APPARENT DEVELOPER ORDER UNDER MIXED KINETIC AND TRANSPORT CONTROL

1. Model and result

A poly(hydroxystyrene) resist dissolves in aqueous base under a spray. The spray holds the base concentration at c₀ outside a stagnant layer of thickness d. At the resist surface the concentration is cₛ.

Symbols and premises:
• R > 0 is the speed at which the resist surface recedes.
• Surface kinetics: R = k cₛⁿ, with constant k > 0 and constant n > 0. The number n is the intrinsic order.
• s is the amount of base consumed per volume of resist dissolved.
• Base crosses the layer by steady diffusion with one constant diffusivity D. It is neither made nor consumed inside the layer, and flow inside the layer is left out.
• The recession of the surface enters the base balance through the consumption sR alone.
• k, s, D and d do not depend on c₀.

Steady diffusion gives D d²c/dz² = 0, so the profile is linear and the flux to the resist is D(c₀ − cₛ)/d. This flux supplies the consumption:

  sR = D(c₀ − cₛ)/d.

With h = D/(sd), the two laws for the same R are

  R = k cₛⁿ  (K)
  R = h(c₀ − cₛ)  (T)

The fractional concentration drop is

  p = (c₀ − cₛ)/c₀ = R/(hc₀) = sRd/(Dc₀).

Eliminating R gives c₀ = cₛ + (k/h)cₛⁿ. The right side rises strictly from 0 to ∞ with cₛ. Each c₀ > 0 therefore fixes one cₛ > 0 and one R, and 0 < p < 1.

The apparent order is the local slope m = d ln R/d ln c₀ at fixed k, s, D and d. The claim is

  m = n/[1 + (n − 1)p].

2. First derivation: surface concentration as parameter

Both R and c₀ are explicit functions of cₛ. The slope of ln R against ln c₀ is the ratio of their logarithmic derivatives.

Step 1. From (K), ln R = ln k + n ln cₛ, so

  d ln R/d ln cₛ = n.

Step 2. From c₀ = cₛ + (k/h)cₛⁿ,

  dc₀/dcₛ = 1 + n(k/h)cₛⁿ⁻¹.

Multiply by cₛ/c₀ and use (k/h)cₛⁿ = R/h:

  d ln c₀/d ln cₛ = (cₛ + nR/h)/c₀.

Step 3. By the definition of p, cₛ/c₀ = 1 − p and R/(hc₀) = p. Hence

  d ln c₀/d ln cₛ = 1 − p + np.

This is positive, so the ratio exists.

Step 4. Divide step 1 by step 3:

  m = n/(1 − p + np) = n/[1 + (n − 1)p].

3. Second derivation: three invariances

Now treat R as a function of three independent quantities, R(k, h, c₀). It is differentiable by the implicit function theorem, because h(c₀ − cₛ) − k cₛⁿ has the nonzero cₛ-derivative −h − nk cₛⁿ⁻¹. Define two sensitivities, each with the other two arguments fixed:

  A = ∂ln R/∂ln k,  B = ∂ln R/∂ln h.

The apparent order is m = ∂ln R/∂ln c₀. Three transformations give three linear equations for A, B and m.

(i) Change of time scale. Replace k by μk and h by μh, with c₀ fixed. The same cₛ solves (K) and (T), and R becomes μR. Differentiate ln R with respect to ln μ at μ = 1:

  A + B = 1.

(ii) Change of concentration scale. Replace c₀ by λc₀, k by λ⁻ⁿk and h by λ⁻¹h. Then λcₛ solves both laws with R unchanged. Differentiate with respect to ln λ at λ = 1:

  m − nA − B = 0.

(iii) Compensation at fixed c₀. Move the surface concentration to cₛ′ = cₛe^ε, with ε small enough that cₛ′ < c₀. Choose

  k′ = k e^(−nε),  h′ = h(c₀ − cₛ)/(c₀ − cₛ′).

Then k′cₛ′ⁿ = R and h′(c₀ − cₛ′) = R. Since the solution is unique, R(k′, h′, c₀) = R(k, h, c₀). At ε = 0,

  d ln k′/dε = −n,
  d ln h′/dε = cₛ/(c₀ − cₛ) = (1 − p)/p.

The unchanged R therefore requires

  −nA + [(1 − p)/p]B = 0.

Solve. From (iii), B = npA/(1 − p). Insert this into (i):

  A = (1 − p)/(1 − p + np),  B = np/(1 − p + np).

Insert both into (ii):

  m = nA + B = [n(1 − p) + np]/(1 − p + np) = n/[1 + (n − 1)p].

The apparent order is thus a weighted mean of the intrinsic order n and the transport order 1. The weights are the sensitivities of R to k and to h.

4. Limits and inversion

Let β = kc₀ⁿ⁻¹/h = skc₀ⁿ⁻¹d/D. Equating (K) and (T) and dividing by hc₀ gives

  p = β(1 − p)ⁿ.

• Kinetic control, β → 0: p ≤ β, so p → 0 and m → n.
• Transport control, β → ∞: (1 − p)ⁿ = p/β ≤ 1/β, so p → 1 and m → 1. In this limit R/(hc₀) → 1.

For n > 1, β rises with c₀. Since β = p/(1 − p)ⁿ rises with p, p also rises with c₀. The apparent order then falls as the developer is made stronger.

A measured slope can be corrected. Rearranging m[1 + (n − 1)p] = n gives

  n = m(1 − p)/(1 − mp).

The denominator is positive because mp = np/(1 − p + np) < 1. The data needed are m, R and c₀, together with s, d and D.

5. Order 2 under spray development

For n = 2, write y = 1 − p. The balance becomes βy² + y − 1 = 0, whose positive root is

  y = 2/[1 + √(1 + 4β)].

Therefore

  m = 2/(1 + p) = 1 + 1/√(1 + 4β).

Model case. The developer has c₀ = 260 mol/m³. Assumed parameters are s = 5000 mol/m³, D = 10⁻⁹ m²/s and a rate without concentration drop of kc₀² = 700 nm/s. Three assumed layer thicknesses represent three spray conditions:

d = 10 µm: p = 0.107, R = 558 nm/s, m = 1.81
d = 50 µm: p = 0.315, R = 328 nm/s, m = 1.52
d = 250 µm: p = 0.584, R = 121 nm/s, m = 1.26

The intrinsic order is 2 in all three rows. The thicker layer lowers both the rate and the apparent order.

The fall of the apparent order with developer strength, derived in section 4 for n > 1, is plotted here for n = 2 as m against c₀ at the three layer thicknesses, with k, s and D fixed at their values in the model case. Each curve leaves the kinetic limit 2 and falls towards the transport limit 1, and a thicker layer shifts this fall to weaker developer. The vertical line marks c₀ = 260 mol/m³, where the curves take the three values of m listed above.

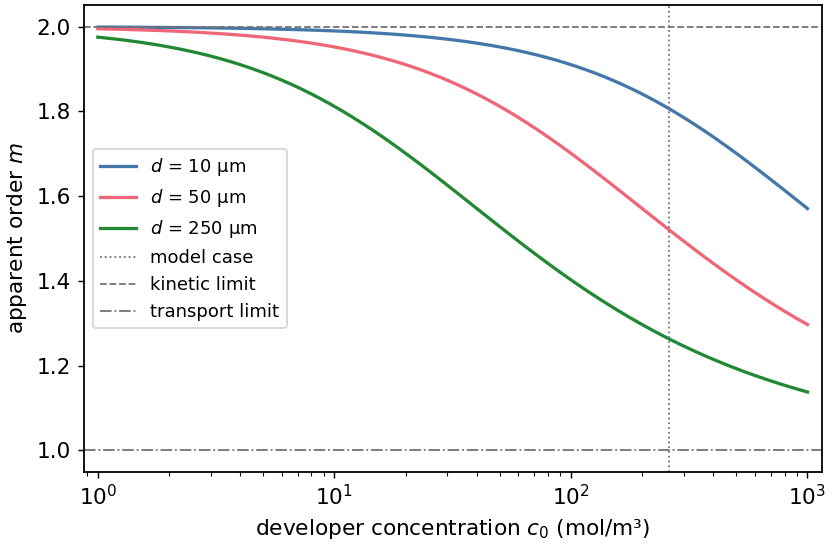

Finite dilution. Keep d = 50 µm and halve c₀. The slope between the two strengths, ln(R/R′)/ln 2, is 1.59. It is the mean of the local m over ln c₀, so it lies between 1.52 at full strength and 1.65 at half strength.

Correction. The middle row, with its m and p, gives n = m(1 − p)/(1 − mp) = 2, the order put into the model.

6. What each route assumes

Both routes assume the steady linear profile, the balance sR = D(c₀ − cₛ)/d, and s, D, d and k independent of c₀.

First route:
• It differentiates along the curve traced by cₛ, so R must be a differentiable function of cₛ.
• The power law enters through the local slope d ln R/d ln cₛ = n. The result therefore also holds at a point of another differentiable rate law R(cₛ), if n denotes its positive local slope there.
• It involves no division by p, so its formula includes the limit p = 0.

Second route:
• It needs R to be differentiable in k, h and c₀ as independent variables, and the solution to be unique.
• Step (ii) uses the power form of the kinetics: a factor λ in cₛ must be cancelled by the factor λ⁻ⁿ in k.
• Step (iii) divides by p, so it requires p > 0. The value at p = 0 follows as a limit.
• In return it gives the sensitivities A and B, which show how much of a small fractional change in k or h reaches the rate.